\section*{Spreading the levels of a paired grain}

A model metal grain has $N$ doubly degenerate levels with distinct pair energies $\varepsilon_i$ (twice the level energies). Each level is empty ($S^z_i=-\tfrac12$) or holds one pair ($S^z_i=+\tfrac12$), and $S^+_i$ creates a pair. For $M$ pairs and $g>0$,
\begin{equation}
H=\sum_i\varepsilon_i\left(S^z_i+\tfrac12\right)-g\sum_{i,j}S^+_iS^-_j .
\end{equation}
Let $E$ be the ground energy and $E_F=\langle F|H|F\rangle$, where $F$ fills the lowest $M$ levels. How does the correlation energy $C=E_F-E$ respond when the level spacing $d$ changes at fixed $g$?

\subsection*{Step 1: the integrals}
With $\varepsilon_{ij}=\varepsilon_i-\varepsilon_j$, define
\begin{equation}
R_i=S^z_i-2g\sum_{j\ne i}\frac{\mathbf S_i\cdot\mathbf S_j}{\varepsilon_{ij}} .
\end{equation}
In $[R_i,R_j]$ the terms of order $g$ cancel because $\mathbf S_i\cdot\mathbf S_j$ conserves $S^z_i+S^z_j$. Those of order $g^2$ carry, for each third level $k$, the factor $\varepsilon_{ij}+\varepsilon_{jk}-\varepsilon_{ik}=0$. So the $R_i$ commute. With $S^z=\sum_iS^z_i=M-N/2$,
\begin{equation}
\sum_i\varepsilon_iR_i=H-\tfrac12\sum_i\varepsilon_i+g\left[\tfrac34N-(S^z)^2+S^z\right].
\end{equation}

\subsection*{Step 2: the quadratic equations}
Write $R_i=\mathbf S_i\cdot\mathbf B_i$, where $\mathbf B_i=\hat{\mathbf z}-2g\sum_{j\ne i}\mathbf S_j/\varepsilon_{ij}$. For spin $\tfrac12$, $R_i^2=\tfrac14\mathbf B_i^2+\tfrac{i}{2}\mathbf S_i\cdot(\mathbf B_i\times\mathbf B_i)$, with the prefactor $i$ the imaginary unit. Expanding and collecting the $R_j$ gives, for the joint eigenvalues $r_i$,
\begin{equation}
r_i^2=\frac14+\frac{3g^2}{4}\sum_{j\ne i}\frac1{\varepsilon_{ij}^2}-g\sum_{j\ne i}\frac{r_j}{\varepsilon_{ij}} .
\end{equation}
Setting $r_i=-\tfrac12+g\Lambda_i-\tfrac g2\sum_{j\ne i}1/\varepsilon_{ij}$ turns this into
\begin{equation}
\Lambda_i^2=\frac{\Lambda_i}{g}+\sum_{j\ne i}\frac{\Lambda_i-\Lambda_j}{\varepsilon_{ij}} .
\end{equation}
For Richardson states with distinct finite pair parameters $E_a$ away from the $\varepsilon_i$, $\Lambda_i=\sum_a1/(\varepsilon_i-E_a)$. The quadratic equations contain no denominator $\varepsilon_i-E_a$.

\subsection*{Step 3: four pickets}
Take $\varepsilon=(-3,-1,1,3)d$, $M=2$ and $x=g/d$. Pair hopping connects all configurations with elements $-g$, so the ground state is unique (Perron--Frobenius). Swapping filled and empty while reflecting the spectrum sends $R_i$ to $-R_{5-i}$, hence $r_4=-r_1$, $r_3=-r_2$, and
\begin{align}
r_1^2+\tfrac x6r_1-\tfrac x4r_2&=\tfrac14+\tfrac{49}{192}x^2,\\
r_2^2+\tfrac x2r_2+\tfrac{3x}4r_1&=\tfrac14+\tfrac{27}{64}x^2,\\
C&=d\,(6r_1+2r_2-4)+g .
\end{align}
Take the solution with $r_1,r_2>0$, which starts from $r_1=r_2=\tfrac12$ at $x=0$.

\textbf{Pause and predict.} If $d$ grows, does $C$ rise or fall? Does doubling $d$ change $C$ by more or less than the initial slope suggests?

\textbf{Reasoning.} Write $H=dK+H_g$, with $K$ and $H_g$ independent of $d$. Then
\begin{equation}
\frac{dC}{dd}=\langle F|K|F\rangle-\langle K\rangle<0,
\end{equation}
since $F$ alone minimises $K$ at fixed $M$ and hopping mixes in other configurations. So $C$ falls. As a minimum of functions linear in $d$, $E$ is concave, while $E_F$ is linear. Thus $C$ is convex and lies on or above its tangent: doubling costs no more than the tangent says, and halving gains at least as much.

\subsection*{Step 4: calculate}
Let $c(x)=C/d$. Then $dC/dd=c-xc'$, where $c'=6r_1'+2r_2'+1$. Differentiating the two quadratics gives linear equations for $r_1',r_2'$ with determinant
\begin{equation}
\left(2r_1+\tfrac x6\right)\left(2r_2+\tfrac x2\right)+\tfrac{3x^2}{16}>0 .
\end{equation}
For assumed $g=0.4$ meV and $d=0.5$ meV, $C=0.483$ meV and $dC/dd=-0.962$.

\begin{center}
\begin{tabular}{lcc}
Change of $d$ & Tangent $C$ (meV) & Solved $C$ (meV)\\ \hline
halved & 0.723 & 0.848\\
times 1.1 & 0.435 & 0.438\\
doubled & 0.00189 & 0.226
\end{tabular}
\end{center}

Both predictions hold: $C$ falls as the pickets spread, and each solved value exceeds its tangent estimate. Doubling $d$ leaves a fraction 0.469 of the initial correlation energy.

The plot below shows the solved $C$ against the level spacing at fixed $g=0.4$ meV, together with the tangent at $d=0.5$ meV. The solved curve falls throughout and bends away above the tangent on both sides, so the two agree closely only for small changes of spacing.

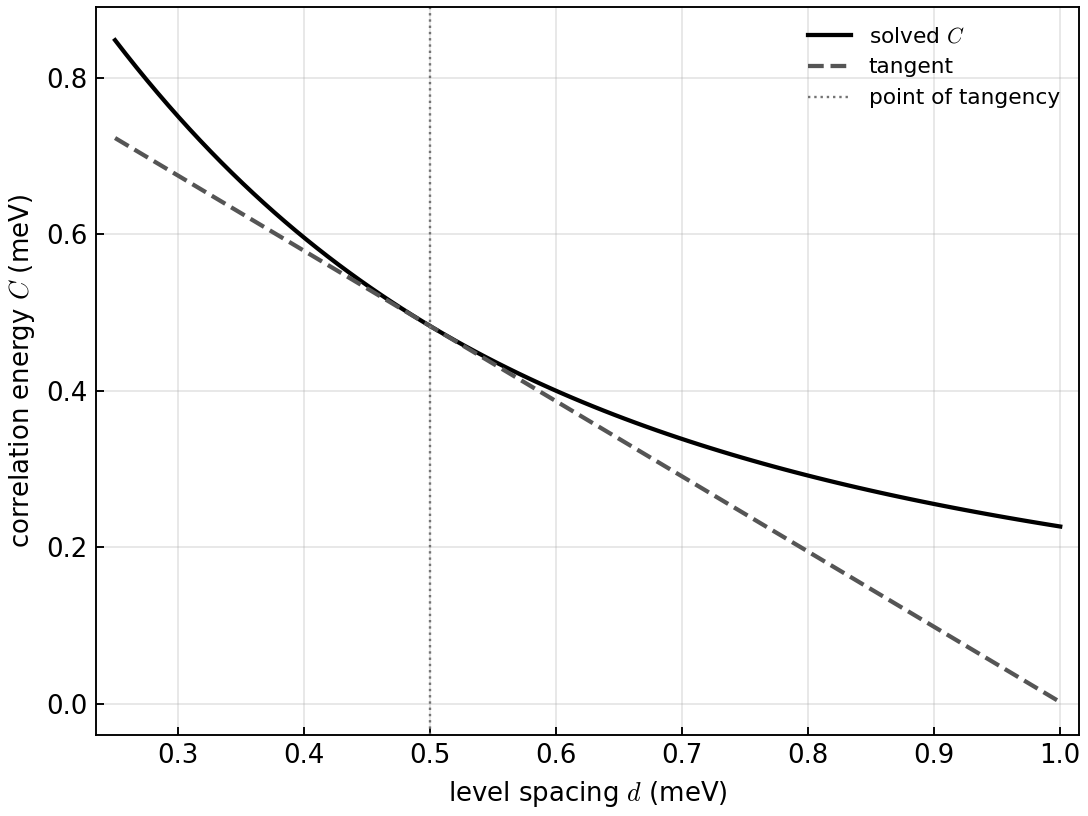

